Dear Clara,

An electron in a normal metal that couples to one dispersionless phonon acquires a self-energy with a logarithm in its real part and a step in its imaginary part. The six problems below derive both and turn them into momentum widths and shifts for a model of MgB$_2$.

\textbf{Conventions.} The symbols $\omega$, $\varepsilon$, $\Omega$ and $\omega_E>0$ are energies, with $\hbar$ absorbed, and electron energies are counted from the Fermi level. The metal is normal and at $T=0$. Its density of states is constant for $-D<\varepsilon<D$, and $D\to\infty$ at the end. The self-energy $\Sigma$ is retarded, independent of momentum, and taken to one-phonon order:
\begin{equation}
\Sigma(\omega)=\int_0^\infty\! d\Omega\,\alpha^2F(\Omega)\left[\int_0^D\!\frac{d\varepsilon}{\omega-\varepsilon-\Omega+i0}+\int_{-D}^0\!\frac{d\varepsilon}{\omega-\varepsilon+\Omega+i0}\right].
\label{start}
\end{equation}
The first term has an intermediate electron above the Fermi level, the second an intermediate hole below it. The coupling constant is
\begin{equation}
\lambda=2\int_0^\infty \frac{\alpha^2F(\Omega)}{\Omega}\,d\Omega .
\label{lambda}
\end{equation}

\section*{Problem 1: the weight of the mode}
Let $\alpha^2F(\Omega)=g\,\delta(\Omega-\omega_E)$. Express $g$ through $\lambda$ and $\omega_E$.

\textbf{Solution.} Equation (\ref{lambda}) gives $\lambda=2g/\omega_E$, hence
\begin{equation}
g=\frac{\lambda\omega_E}{2}.
\label{weight}
\end{equation}
The weight $g$ is an energy, and it sets the scale of $\Sigma$.

\section*{Problem 2: the imaginary part}
Find $\mathrm{Im}\,\Sigma(\omega)$ for $|\omega|\neq\omega_E$.

\textbf{Solution.} Use $1/(x+i0)=\mathrm{P}(1/x)-i\pi\delta(x)$ in equation (\ref{start}):
\begin{equation}
\mathrm{Im}\,\Sigma=-\pi g\left[\int_0^D\!\delta(\omega-\varepsilon-\omega_E)\,d\varepsilon+\int_{-D}^0\!\delta(\omega-\varepsilon+\omega_E)\,d\varepsilon\right].
\end{equation}
The first integral equals 1 for $\omega_E<\omega<\omega_E+D$ and vanishes outside that interval. The second equals 1 for $-\omega_E-D<\omega<-\omega_E$ and vanishes outside that one. For $D\to\infty$ they combine to
\begin{equation}
\mathrm{Im}\,\Sigma(\omega)=-\frac{\pi\lambda\omega_E}{2}\,\theta(|\omega|-\omega_E).
\label{im}
\end{equation}
An electron or a hole thus decays in this model once its energy suffices to emit the phonon.

\section*{Problem 3: the real part}
Find $\mathrm{Re}\,\Sigma(\omega)$ for $|\omega|\neq\omega_E$, first for finite $D>|\omega|$ and then for $D\to\infty$.

\textbf{Solution.} The two principal-value integrals are
\begin{equation}
\mathrm{P}\!\int_0^D\!\frac{d\varepsilon}{\omega-\varepsilon-\omega_E}=\ln\left|\frac{\omega-\omega_E}{\omega-\omega_E-D}\right|,
\end{equation}
\begin{equation}
\mathrm{P}\!\int_{-D}^0\!\frac{d\varepsilon}{\omega-\varepsilon+\omega_E}=\ln\left|\frac{\omega+\omega_E+D}{\omega+\omega_E}\right| .
\end{equation}
Their sum, multiplied by $g$, is
\begin{equation}
\mathrm{Re}\,\Sigma=-g\ln\left|\frac{\omega+\omega_E}{\omega-\omega_E}\right|+g\ln\frac{D+\omega_E+\omega}{D+\omega_E-\omega}.
\end{equation}
Each integral diverges by itself as $D\to\infty$, but the band edges enter the sum through a ratio that tends to 1. Therefore
\begin{equation}
\mathrm{Re}\,\Sigma(\omega)=-\frac{\lambda\omega_E}{2}\ln\left|\frac{\omega+\omega_E}{\omega-\omega_E}\right| .
\label{re}
\end{equation}

\section*{Problem 4: the Kramers--Kronig pair}
Show that equations (\ref{im}) and (\ref{re}) are boundary values of one analytic function, and find the relations that link them.

\textbf{Solution.} With principal logarithms, define for $\mathrm{Im}\,z>0$
\begin{equation}
\Sigma(z)=-g\left[\ln(\omega_E+z)-\ln(\omega_E-z)\right].
\end{equation}
Neither argument is real in the upper half-plane, so neither meets the cut of its logarithm, and $\Sigma(z)$ is analytic there. Now let $z\to\omega+i0$. For $\omega>\omega_E$ the second logarithm has phase $-\pi$; for $\omega<-\omega_E$ the first has phase $\pi$. Both cases give $\mathrm{Im}\,\Sigma=-\pi g$. Between the thresholds both phases vanish. The moduli give equation (\ref{re}).

For $|z|\to\infty$ the bracket tends to $i\pi$, so $\Sigma\to-i\pi g$, which is not zero. The function that decays, as $1/|z|$, is $\Sigma+i\pi g$. Closing the contour in the upper half-plane gives
\begin{equation}
\mathrm{Re}\,\Sigma(\omega)=\frac1\pi\,\mathrm{P}\!\int_{-\infty}^{\infty}\frac{\mathrm{Im}\,\Sigma(\omega')+\pi g}{\omega'-\omega}\,d\omega' ,
\label{kk1}
\end{equation}
\begin{equation}
\mathrm{Im}\,\Sigma(\omega)=-\pi g-\frac1\pi\,\mathrm{P}\!\int_{-\infty}^{\infty}\frac{\mathrm{Re}\,\Sigma(\omega')}{\omega'-\omega}\,d\omega' .
\label{kk2}
\end{equation}
In equation (\ref{kk1}) the numerator is $\pi g$ for $|\omega'|<\omega_E$ and zero beyond, so
\begin{equation}
\mathrm{Re}\,\Sigma(\omega)=g\,\mathrm{P}\!\int_{-\omega_E}^{\omega_E}\frac{d\omega'}{\omega'-\omega}=-g\ln\left|\frac{\omega+\omega_E}{\omega-\omega_E}\right| ,
\end{equation}
as in Problem 3.

Equation (\ref{kk2}) can be checked at $\omega=0$. Put $x=\omega'/\omega_E$. The integrand is even in $x$, and $x\to1/x$ maps the range above 1 onto the range below 1, because
\begin{equation}
\left|\frac{1/x+1}{1/x-1}\right|=\left|\frac{x+1}{x-1}\right| .
\label{dual}
\end{equation}
The integral is therefore
\begin{equation}
-4g\int_0^1\frac{dx}{x}\ln\frac{1+x}{1-x}=-8g\sum_{n=0}^{\infty}\frac{1}{(2n+1)^2}=-\pi^2g .
\end{equation}
Equation (\ref{kk2}) then returns $\mathrm{Im}\,\Sigma(0)=-\pi g+\pi g=0$. Without the constant $-\pi g$ it would return $+\pi g$, in conflict with equation (\ref{im}).

\section*{Problem 5: low energy and threshold}
Expand $\mathrm{Re}\,\Sigma$ near $\omega=0$ and near $\omega=\omega_E$.

\textbf{Solution.} From $\ln[(1+x)/(1-x)]=2x+O(x^3)$,
\begin{equation}
\mathrm{Re}\,\Sigma(\omega)=-\lambda\omega+O(\omega^3).
\end{equation}
The pole condition $\omega-\varepsilon_k-\Sigma=0$ becomes $\omega=\varepsilon_k/(1+\lambda)$ to first order. The bare velocity $v_0$ is reduced to $v_0/(1+\lambda)$.

Near the threshold $\omega+\omega_E\to2\omega_E$, so
\begin{equation}
\mathrm{Re}\,\Sigma(\omega)\simeq-\frac{\lambda\omega_E}{2}\ln\frac{2\omega_E}{|\omega-\omega_E|}\to-\infty .
\end{equation}
The divergence is logarithmic and has the same sign on both sides of $\omega_E$. Since $\mathrm{Re}\,\Sigma$ is odd, it tends to $+\infty$ at $-\omega_E$. At both energies $\mathrm{Im}\,\Sigma$ has a step of height $\pi\lambda\omega_E/2$.

The two expansions are compared with the full $\mathrm{Re}\,\Sigma$ in the figure, for energies between the Fermi level and the threshold; in units of $g$ and $\omega_E$ the curves are the same for every $\lambda$ and $\omega_E$. The straight line follows the full result at low energy and then lies above it, as $\mathrm{Re}\,\Sigma$ bends downwards. The logarithm starts too low at $\omega=0$ and merges with the full result towards $\omega_E$.

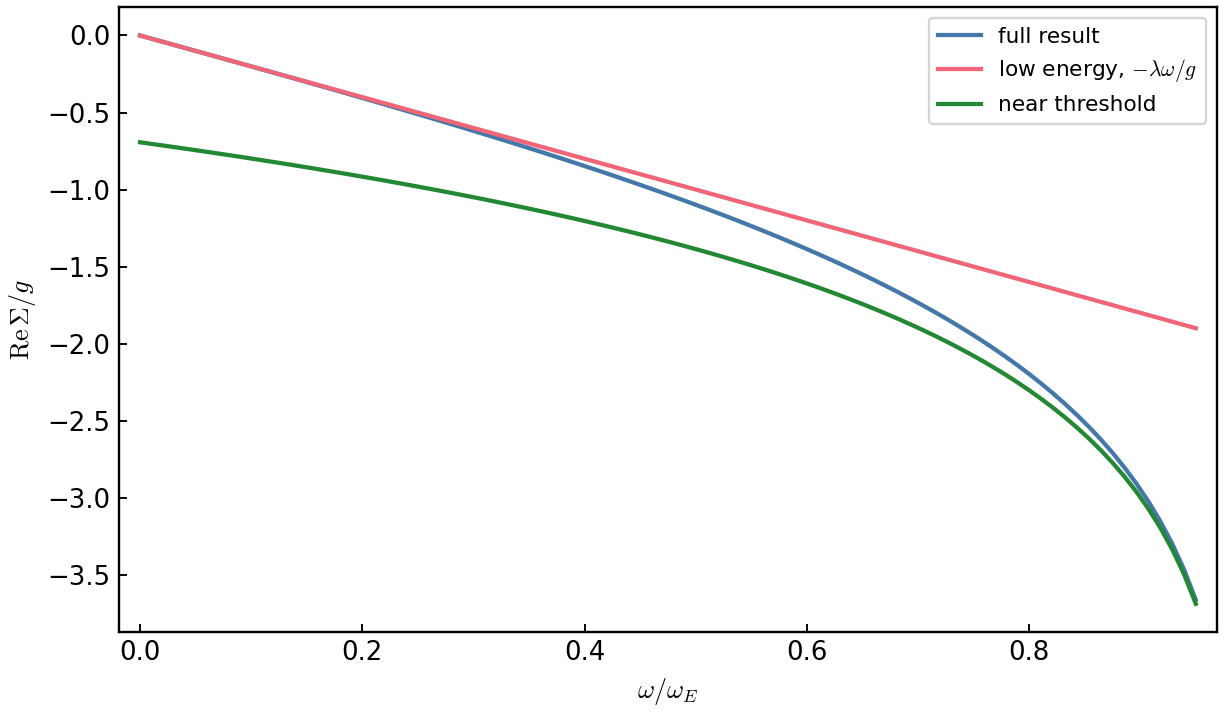

\section*{Problem 6: a model of the E$_{2g}$ mode in MgB$_2$}
Represent the E$_{2g}$ mode by an Einstein phonon of assumed energy $\omega_E=70$ meV with assumed coupling $\lambda=0.8$. Let the bare band along $\Gamma$--M be linear, $\varepsilon_k=\hbar v_0q$ with $q=k-k_F$ and an assumed $\hbar v_0=0.4$ eV\,nm. The phonon is the sole source of broadening. Find the peak position and the width in momentum at $\omega=-\omega_E/2$ and $\omega=-2\omega_E$, and compare them with the length of $\Gamma$--M.

\textbf{Solution.} The weight is $g=28.0$ meV. At low energy $\hbar v_0$ is reduced to $0.222$ eV\,nm. Beyond the threshold $\mathrm{Im}\,\Sigma=-\gamma$ with $\gamma=\pi g=88.0$ meV, and the spectral function is
\begin{equation}
A(k,\omega)=-\frac1\pi\,\mathrm{Im}\,\frac{1}{\omega-\varepsilon_k-\Sigma}=\frac1\pi\,\frac{\gamma}{(\omega-\mathrm{Re}\,\Sigma-\hbar v_0q)^2+\gamma^2}.
\end{equation}
At fixed $\omega$ this is a Lorentzian in $q$. Its centre and full width at half maximum are
\begin{equation}
q_0=\frac{\omega-\mathrm{Re}\,\Sigma(\omega)}{\hbar v_0},\qquad
\Delta q=\frac{2\gamma}{\hbar v_0}=\frac{\pi\lambda\omega_E}{\hbar v_0}.
\label{mdc}
\end{equation}
For $|\omega|<\omega_E$ the width is zero, and the formula for $q_0$ still holds.

By equation (\ref{dual}) the two requested energies share one value, $\mathrm{Re}\,\Sigma=g\ln3=30.8$ meV. The coupling therefore displaces both peaks from the bare band by the same amount,
\begin{equation}
\delta q=-\frac{g\ln3}{\hbar v_0}=-0.0769\ \mathrm{nm}^{-1}.
\end{equation}
The results are:

\begin{center}
\begin{tabular}{ccc}
$\omega$ (meV) & $q_0$ (nm$^{-1}$) & $\Delta q$ (nm$^{-1}$)\\
\hline
$-35.0$ & $-0.164$ & 0\\
$-140$ & $-0.427$ & $0.440$
\end{tabular}
\end{center}

For the zone size take the compiled lattice constant $a=3.0834$ \AA\ at 300 K (Loa 2002). The shortest in-plane reciprocal vector of the hexagonal lattice has length $4\pi/(\sqrt3a)$, and M is its midpoint, so $\Gamma$--M measures $2\pi/(\sqrt3a)=11.8$ nm$^{-1}$. The width at $-2\omega_E$ is 3.74 per cent of this length, and the displacement $|\delta q|$ is 0.654 per cent.

If the bare band is known independently and the phonon is the sole source of broadening, momentum curves at the two requested energies allow two tests of the model. First, the displacements from the bare band at $-\omega_E/2$ and $-2\omega_E$ must agree. Second, the width and the displacement at $-2\omega_E$ must satisfy
\begin{equation}
\frac{\Delta q}{|\delta q|}=\frac{2\pi}{\ln3}=5.72 ,
\end{equation}
a ratio from which $\lambda$, $\omega_E$ and $v_0$ have cancelled. If both tests are met, equation (\ref{mdc}) gives the coupling from the width, $\lambda=\hbar v_0\,\Delta q/(\pi\omega_E)$.

Yours,\\
Henrik